# Margin comments on the finite-width cusp: the charge that does not arrive at once

**The statement under comment.** A sensor and its amplifier have total input capacitance $C$. White series voltage noise has two-sided density $a$, and white parallel current noise has two-sided density $b$. The filter weights the input current during $-T<t<T$. The least noise for a unit peak weight is reached by

$$w_0(t)=\frac{\sinh[(T-|t|)/\tau_c]}{\sinh(T/\tau_c)},\qquad \tau_c=C\sqrt{a/b},$$

and the equivalent noise charge obeys

$$\mathrm{ENC}_0^2=2C\sqrt{ab}\,\coth(T/\tau_c).$$

The assumption examined here is that the signal current is $Q\,\delta(t)$, so that the whole charge arrives at one instant.

## 1. On "the filter weights the current"

The weight $w(t)$ is the output at the measuring instant per unit charge arriving at time $t$. A current $i(t)$ gives the output $\int i\,w\,dt$. Parallel noise has the autocorrelation $b\,\delta(t-t')$, so its output variance is $b\int w^2dt$.

A series voltage $v(t)$ acts on the capacitance like a current $C\,dv/dt$, up to a sign that the variance does not contain. Integration by parts moves the derivative onto $w$. For independent noise sources the variance, in charge squared, is

$$N[w]=\int_{-T}^{T}\left(aC^2w'^2+b\,w^2\right)dt .$$

The weight must vanish at $\pm T$: it is zero outside the window, and a jump at the edge would make $\int w'^2dt$ diverge.

## 2. On "the least noise"

Let $w=w_0+\eta$ be another weight with the same peak condition. Then $\eta(0)=\eta(\pm T)=0$. The cross term in $N[w_0+\eta]$, integrated by parts on each half of the window, is

$$2\int\eta\,(-aC^2w_0''+b\,w_0)\,dt=0,$$

because $\tau_c^2w_0''=w_0$ on each half. Hence $N[w]=N[w_0]+N[\eta]\ge N[w_0]$. Symmetry was not imposed on $\eta$, so the optimum is symmetric by itself.

The same integration by parts reduces $N[w_0]$ to the two slopes at the peak:

$$N[w_0]=aC^2\left[w_0'(0^-)-w_0'(0^+)\right]=\frac{2aC^2}{\tau_c}\coth\frac{T}{\tau_c}.$$

Since $aC^2/\tau_c=C\sqrt{ab}$, this is the stated minimum.

## 3. On "a unit peak weight": where the assumption enters

The noise functional $N[w]$ contains no signal. The signal enters through the constraint $w(0)=1$, which says that a charge $Q$ delivered at $t=0$ gives the output $Q$.

Now let the current be $Q\,p(t)$, with $p\ge0$, $\int p\,dt=1$ and a duration $t_c$ that fits inside the window. Here $Q$ is the total charge induced on the readout electrode. The output becomes $QS$ with

$$S=\int p(t)\,w(t)\,dt,\qquad \mathrm{ENC}^2=\frac{N[w]}{S^2}.$$

Two questions follow. How much is lost if the cusp is kept? How much is lost if the filter is optimised again for $p$?

## 4. On keeping the cusp

The addition theorem for the hyperbolic sine gives

$$w_0(t)=\cosh\frac{t}{\tau_c}-\coth\frac{T}{\tau_c}\,\sinh\frac{|t|}{\tau_c}
=1-\coth\frac{T}{\tau_c}\,\frac{|t|}{\tau_c}+O(t^2/\tau_c^2).$$

Place the peak at time $m$ within the pulse, and let angle brackets denote averages over $p$. Then

$$\boxed{\frac{\mathrm{ENC}^2_{\rm cusp}}{\mathrm{ENC}_0^2}=1+2\coth\frac{T}{\tau_c}\,\frac{\langle|t-m|\rangle}{\tau_c}+O(t_c^2/\tau_c^2)}$$

at fixed $T/\tau_c$. The correction is linear in the duration because the cusp has a kink. A weight with a smooth peak, $w=1-\kappa t^2/2+\dots$, would lose signal first in second order.

## 5. On where to put the peak

The derivative of $\langle|t-m|\rangle$ with respect to $m$ is the fraction of charge that arrives before $m$ minus the fraction that arrives after it. It vanishes when both are one half. To first order the peak therefore belongs at the median arrival time of the charge.

## 6. On optimising again

Minimise $N[w]$ under $\int p\,w\,dt=1$ and $w(\pm T)=0$. With a multiplier $\lambda$ the condition is

$$-aC^2w''+b\,w=\lambda p .$$

Multiplication by $w$ and integration give $N[w]=\lambda$. A variation $\eta$ that respects the constraint has the cross term $2\lambda\int p\,\eta\,dt=0$, so the stationary weight is the minimum.

The solution is $w(t)=\lambda\int G(t,s)\,p(s)\,ds$. With $t_<$ and $t_>$ the smaller and larger of $t$ and $s$,

$$G(t,s)=\frac{\tau_c}{aC^2}\,
\frac{\sinh[(T+t_<)/\tau_c]\,\sinh[(T-t_>)/\tau_c]}{\sinh(2T/\tau_c)} .$$

This function vanishes at both edges, solves the homogeneous equation for $t\ne s$, and has the slope jump $-1/(aC^2)$ at $t=s$. Inserting it into the constraint gives

$$\mathrm{ENC}^2_{\rm opt}=\lambda=\frac{1}{\langle G(t,s)\rangle},$$

where $t$ and $s$ are drawn independently from $p$. With the time origin inside the pulse, the expansion for short pulses is

$$G(t,s)=G(0,0)\left[1-\coth\frac{T}{\tau_c}\,\frac{|t-s|}{\tau_c}+O(t_c^2/\tau_c^2)\right],$$

because $t_<-t_>=-|t-s|$. Since $1/G(0,0)=\mathrm{ENC}_0^2$,

$$\boxed{\frac{\mathrm{ENC}^2_{\rm opt}}{\mathrm{ENC}_0^2}=1+\coth\frac{T}{\tau_c}\,\frac{\langle|t-s|\rangle}{\tau_c}+O(t_c^2/\tau_c^2)}.$$

## 7. On the difference between the two corrections

The cusp pays for twice the mean distance from the median. The new optimum pays for the mean distance between two independently drawn arrival times. The triangle inequality $|t-s|\le|t-m|+|s-m|$ gives $\langle|t-s|\rangle\le2\langle|t-m|\rangle$, in accord with the fact that a new optimisation cannot raise the noise.

Two pulse shapes of equal duration $t_c$ give these averages:

| Current during $0<t<t_c$ | $2\langle\lvert t-m\rvert\rangle$ | $\langle\lvert t-s\rvert\rangle$ |
|---|---|---|
| constant | $t_c/2$ | $t_c/3$ |
| falling linearly to zero | $\tfrac43\left(1-\tfrac{1}{\sqrt2}\right)t_c$ | $\tfrac{4}{15}t_c$ |

For constant current the new optimum removes one third of the first-order correction.

## 8. On the terms beyond first order

For constant current both noise ratios have closed forms. Centre the pulse in the window and set $x=T/\tau_c$ and $y=t_c/(2\tau_c)$, with $y<x$. Averaging the cusp over the pulse gives

$$\frac{\mathrm{ENC}^2_{\rm cusp}}{\mathrm{ENC}_0^2}=\left[\frac{y\sinh x}{\cosh x-\cosh(x-y)}\right]^2 .$$

For the new optimum, the equation of comment 6 has a constant source during the pulse. Its solution there is

$$w(t)=\frac{\lambda}{b\,t_c}\left[1-\frac{\cosh(x-y)}{\cosh x}\cosh\frac{t}{\tau_c}\right],$$

and outside the pulse $w$ is proportional to $\sinh[(T-|t|)/\tau_c]$. The factor in front of $\cosh(t/\tau_c)$ follows from continuity of $w$ and $w'$ at $|t|=t_c/2$. The kink is thus replaced by a rounded top. The constraint, which sets the average of $w$ over the pulse to one, fixes $\lambda$:

$$\frac{\mathrm{ENC}^2_{\rm opt}}{\mathrm{ENC}_0^2}=\frac{y\tanh x}{1-\dfrac{\cosh(x-y)\,\sinh y}{y\cosh x}} .$$

For small $y$ the ratios become $1+y\coth x$ and $1+\tfrac23y\coth x$, as comments 4 and 6 require.

## 9. On the size for a strip with microampere leakage

Take a model of an irradiated silicon strip at 253 K with a leakage current $I=$ 1 µA into one readout channel. Carriers that cross independently give shot noise with $b=q_eI$ in the two-sided convention. The series noise is that of an assumed equivalent resistance $R_n=$ 50 Ω at the same temperature, so $a=2k_BT_sR_n$, where $T_s$ is the temperature. Further assumed parameters are $C=$ 20 pF, a half-width $T=$ 50 ns, and a constant signal current of duration $t_c=$ 10 ns.

The time constant is $\tau_c=$ 29.5 ns. For instantaneous charge the noise is 628 elementary charges. The first corrections to $\mathrm{ENC}^2$ are then:

- **Cusp kept:** $y\coth x$, or 18.1 percent.
- **Filter optimised again:** $\tfrac23y\coth x$, or 12.1 percent.

The closed forms give 19.7 and 12.6 percent. In terms of noise charge, the cusp yields 687 elementary charges and the new optimum 666.

If the assumed current instead falls linearly to zero over the same duration, the first corrections are 14.2 percent for the cusp and 9.66 percent for the new optimum. These values belong to the model strip with its assumed parameters.

As the pulse lengthens, both closed forms rise above their first-order lines, and the cusp departs further than the new optimum. The curves show the increase of $\mathrm{ENC}^2$ over $\mathrm{ENC}_0^2$ against the duration $t_c$ of a constant signal current centred in the window. The leakage current is held at 1 µA and the half-width at 50 ns, with the other parameters of the model strip also unchanged.

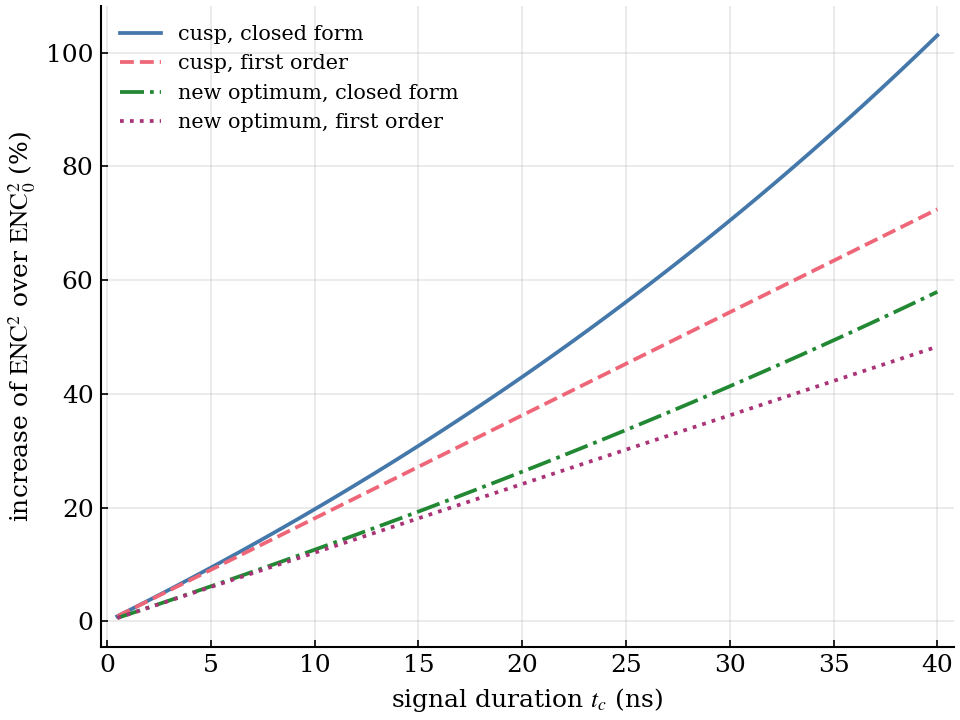

## 10. On what more leakage does

With $a$, $C$, $T$ and $t_c$ fixed, leakage acts through $x=T\sqrt{b/a}/C$, which grows as $\sqrt I$. For constant current the first correction to the cusp can be written as

$$y\coth x=\frac{t_c}{2T}\,x\coth x .$$

Its growth with $x$ follows from

$$\frac{d}{dx}(x\coth x)=\frac{\sinh x\cosh x-x}{\sinh^2x}>0 .$$

As $I\to0$ the correction tends to $t_c/(2T)$. For $x\gg1$ it approaches $t_c/(2\tau_c)$ and grows as $\sqrt I$. More leakage shortens the optimal time constant, and the same pulse then covers a larger part of the cusp.

The table gives the increase of $\mathrm{ENC}^2$ over $\mathrm{ENC}_0^2$ at the same leakage, in percent, for the model strip with constant signal current:

| $I$ (µA) | $\tau_c$ (ns) | Cusp, first order | Cusp, closed form | New optimum, first order | New optimum, closed form |
|---|---|---|---|---|---|
| 0.25 | 59.1 | 12.3 | 13.2 | 8.19 | 8.65 |
| 1 | 29.5 | 18.1 | 19.7 | 12.1 | 12.6 |
| 4 | 14.8 | 33.9 | 39.1 | 22.6 | 23.9 |

The difference between each closed form and its first-order neighbour is the sum of all higher terms for this pulse shape.